# A film edge and its far neighbour: the long-film assumption

A stressed tungsten film on silicon hands its force to the substrate near its edges. For a long film the shear traction close to an edge at $x=0$ is

$$q(x)=\frac{K_0}{\sqrt{2\pi x}},\qquad K_0=\sigma_0\sqrt{\frac{hE_s'}{E_f'}} .$$

Here $h$ is the film thickness, $\sigma_0$ the film stress before the edges relax, and $E'=E/(1-\nu^2)$ the plane-strain modulus of film ($f$) or substrate ($s$). This tutorial examines the word "long". For a film of finite width $L$ the first correction is

$$K=K_0\left(1-\frac{2\ell}{\pi L}\right),\qquad \ell=\frac{hE_f'}{E_s'} .$$

## Premises and sign conventions

The film occupies $0<x<L$ on an isotropic elastic half-plane and is perfectly bonded to it. It is a membrane: it carries a force $N=\sigma h$ per unit length of edge, but no bending moment and no normal traction. All fields are independent of the coordinate along the edge, and the strain along the edge is held fixed. Tension is positive, and $q$ is the traction on the substrate in the $+x$ direction.

Equilibrium of a film element gives

$$q=\frac{dN}{dx},\qquad N(0)=N(L)=0 .$$

The strain $\varepsilon$ gained during relaxation is the same in the film and at the substrate surface. In the film,

$$\sigma=\sigma_0+E_f'\varepsilon .$$

For the substrate, the solution for a tangential line force $P$ at $s$ on a half-plane gives the surface strain $-2P/[\pi E_s'(x-s)]$. The surface ahead of the force is compressed. Summing over $q\,ds$ and writing $n=N/(\sigma_0h)$ gives

$$n(x)+a\,\mathrm{PV}\!\!\int_0^L\frac{n'(s)}{x-s}\,ds=1,\qquad a=\frac{2\ell}{\pi}. \tag{1}$$

PV denotes the principal value.

## Step 1: the energy released at an edge

Let the traction near the left edge be $K/\sqrt{2\pi x}$. At a distance $r$ outside the edge it strains the bare surface by

$$\varepsilon=\frac{2K}{\pi E_s'\sqrt{2\pi}}\int_0^\infty\frac{ds}{\sqrt{s}\,(s+r)}
=\frac{2K}{E_s'\sqrt{2\pi r}} .$$

The substitution $s=v^2$ turns the integral into $\int_0^\infty 2\,dv/(v^2+r)=\pi/\sqrt r$.

Now let the edge debond over a short length $\Delta$. The slip between film and substrate at distance $r$ behind the new edge is, to leading order, the integral of this strain:

$$\delta(r)=\frac{4K}{E_s'}\sqrt{\frac{r}{2\pi}} .$$

The film strain is bounded, so it adds a slip of order $r$, which vanishes faster than $\sqrt r$. The work needed to close the slip again gives the energy release rate:

$$G=\frac1\Delta\int_0^\Delta\frac12\,\frac{K}{\sqrt{2\pi s}}\,\delta(\Delta-s)\,ds=\frac{K^2}{2E_s'} . \tag{2}$$

## Step 2: the energy stored at any width

Let $U$ be the elastic energy per unit length of edge, counted from a detached film whose strain along the edge is still held fixed. The film contributes $\frac12\int N\sigma/E_f'\,dx$. The substrate contributes $\frac12\int qu\,dx$, where $u$ is its surface displacement. Since $N$ vanishes at both ends, integration by parts turns this into $-\frac12\int N\varepsilon\,dx$. With $\varepsilon=(\sigma-\sigma_0)/E_f'$ the sum is

$$U=\frac{\sigma_0}{2E_f'}\int_0^L N\,dx .$$

Debonding one edge shortens the bonded width, so $G=dU/dL$. Together with equation (2) this gives

$$\boxed{\;K^2=K_0^2\,\frac{dJ}{dL},\qquad J(L)=\int_0^L n\,dx\;} \tag{3}$$

No assumption about the width has been used so far.

## Where "long" enters

In a long film, an increase of $L$ by $dL$ adds a piece of film at full stress in the middle and leaves both edge zones unchanged. Then $dJ/dL=1$, and equation (3) gives $K=K_0$.

This is the step at which the assumption enters. It sets two things aside: the middle is not quite at full stress, and each edge zone feels the substrate strain caused by the other edge.

## The first correction

Take $L\gg\ell$. Equation (1) for a single edge contains one length, $\ell$. At distances much larger than $\ell$, the shear transferred at the left edge therefore acts as a line force $+\sigma_0h$ at $x=0$. The right edge supplies $-\sigma_0h$ at $x=L$. Inserting these two forces into equation (1) gives the field away from both edges:

$$n(x)=1-a\left(\frac1x+\frac1{L-x}\right) . \tag{4}$$

Choose a length $b$ with $\ell\ll b\ll L$ and divide $J$ into two edge zones of width $b$ and a middle part.

- **Middle part.** Integrating equation (4) from $b$ to $L-b$ gives
  $$J_{\rm mid}=L-2b-2a\ln\frac{L-b}{b},\qquad \frac{dJ_{\rm mid}}{dL}=1-\frac{2a}{L-b} .$$
- **Edge zones.** The far edge changes $n$ here by an amount of order $a/L$. The integral over the zone changes by order $ab/L$, and its derivative with respect to $L$ is of order $ab/L^2$. That is smaller than $a/L$ by the factor $b/L$.

To first order in $\ell/L$,

$$\frac{dJ}{dL}=1-\frac{2a}{L}=1-\frac{4\ell}{\pi L} .$$

The square root of equation (3) then gives

$$\boxed{\;\frac{K}{K_0}=1-\frac{2\ell}{\pi L}=1-\frac{2}{\pi}\,\frac{E_f'}{E_s'}\,\frac hL\;} \tag{5}$$

### The same factor from the strain

The far edge can also be treated as a load on the near one. Its line force strains the substrate at distance $L$ by

$$\varepsilon_{\rm far}=-\frac{2\sigma_0h}{\pi E_s'L} .$$

Across the near edge zone this strain is uniform to first order. It changes the stress available for relaxation from $\sigma_0$ to

$$\sigma_0+E_f'\varepsilon_{\rm far}=\sigma_0\left(1-\frac{2\ell}{\pi L}\right) .$$

Since $K$ is proportional to the available stress, equation (5) follows again. A film in tension compresses the silicon beneath it, and this relieves part of the film stress. In a compressive film both $\sigma_0$ and the substrate strain change sign, so the relative reduction is the same.

## A finite-width solution to compare with

Equation (1) can be solved without taking $L\gg\ell$. Put

$$x=\frac L2(1-\cos\theta),\qquad n=\sum_{m\ \rm odd}A_m\sin m\theta .$$

The even terms vanish because the film is symmetric about its centre. The standard integral

$$\mathrm{PV}\!\!\int_0^\pi\frac{\cos m\varphi}{\cos\varphi-\cos\theta}\,d\varphi=\pi\frac{\sin m\theta}{\sin\theta}$$

turns equation (1), multiplied by $\sin\theta$, into

$$\sum_m A_m(\sin\theta+\kappa m)\sin m\theta=\sin\theta,\qquad \kappa=\frac{4\ell}{L} .$$

Multiplication by $\sin k\theta$ and integration from $0$ to $\pi$ yield linear equations for the coefficients:

$$\sum_m\left(S_{km}+\frac{\pi\kappa}{2}m\,\delta_{km}\right)A_m=\frac\pi2\delta_{k1},$$

$$S_{km}=\frac1{1-(k-m)^2}+\frac1{(k+m)^2-1} .$$

The film integral is $J=\pi LA_1/4$. Differentiating the symmetric linear system with respect to $\kappa$ gives $dA_1/d\kappa=-\sum mA_m^2$. Since $\kappa$ is proportional to $1/L$, equation (3) becomes

$$\left(\frac{K}{K_0}\right)^2=\frac\pi4\left(A_1+\kappa\sum_m mA_m^2\right) . \tag{6}$$

The edge traction can also be read directly from the series. Near $x=0$, $\theta=2\sqrt{x/L}$, and therefore

$$K=\sigma_0h\sqrt{\frac{2\pi}{L}}\sum_m mA_m . \tag{7}$$

Equation (7) does not use the energy argument, so its agreement with equation (6) tests both that argument and the prefactor of $K_0$. With 40 odd terms and a width of 2000 nm in the model below, equation (7) gives $K/K_0=$ 0.898 and equation (6) gives 0.898.

## Size of the correction for tungsten on silicon

The model film is 100 nm thick and has a stress $\sigma_0$ of 1 GPa. Its plane-strain modulus is an assumed 450 GPa.

The silicon is modelled as an isotropic solid. Its Lamé constants are the Voigt averages of the cubic elastic constants:

$$\lambda=\frac{C_{11}+4C_{12}-2C_{44}}5,\qquad
\mu=\frac{C_{11}-C_{12}+3C_{44}}5,$$

$$E_s'=\frac{4\mu(\lambda+\mu)}{\lambda+2\mu} .$$

The compiled values $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (Oses 2018) give $E_s'=$ 174 GPa. It follows that

- the transfer length is $\ell=$ 259 nm;
- the long-film intensity is $K_0=$ 0.197 MPa m$^{1/2}$.

The table gives the reduction $1-K/K_0$ for three film widths.

| Width $L$ (nm) | First order, equation (5) (%) | Sine series, equation (6) (%) | $K$ from the series (MPa m$^{1/2}$) |
|---|---|---|---|
| 2000 | 8.23 | 10.2 | 0.177 |
| 5000 | 3.29 | 3.87 | 0.189 |
| 10000 | 1.65 | 1.83 | 0.193 |

At all three widths the series gives a larger reduction than the first-order formula. The ratio of the two reductions falls from 1.23 at the smallest width to 1.11 at the largest. At $L=$ 200 $\ell$ it is 1.03, in line with equation (5) as the leading term for a long film.

The film width $L$ is varied in the plot of $K/K_0$ below, with the film thickness held at 100 nm and the plane-strain moduli at 450 GPa for the film and 174 GPa for the substrate. For wide films the first-order formula lies slightly above the series, and both approach the long-film limit. Towards narrow films the two curves cross, and the first-order formula then falls far below the series.

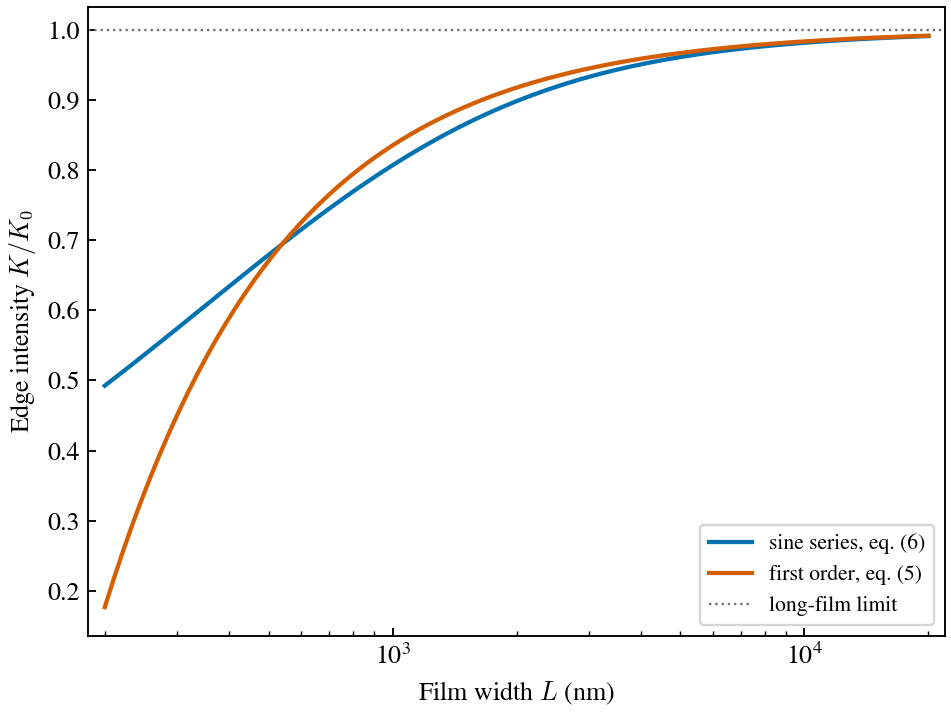

## Using the result in a layout

Equation (5) can be turned round. To first order, the far edge lowers $K$ by a chosen fraction $p$ at the width

$$L_p=\frac{2}{\pi p}\,\frac{E_f'}{E_s'}\,h .$$

For $p=$ 1 % the model gives $L_p=$ 165 $h$. The film stress cancels from this criterion. Doubling the film thickness doubles the required width, and so does doubling the modulus ratio $E_f'/E_s'$.

Two rules follow for a film that meets the premises above:

1. Compare the width with $\ell$, not with $h$ alone. The modulus ratio sets how far an edge reaches through the substrate.
2. When $L\gg\ell$, multiply the long-film intensity by $1-2\ell/(\pi L)$. The energy release rate varies as $K^2$, so to first order its relative reduction is twice as large, $4\ell/(\pi L)$.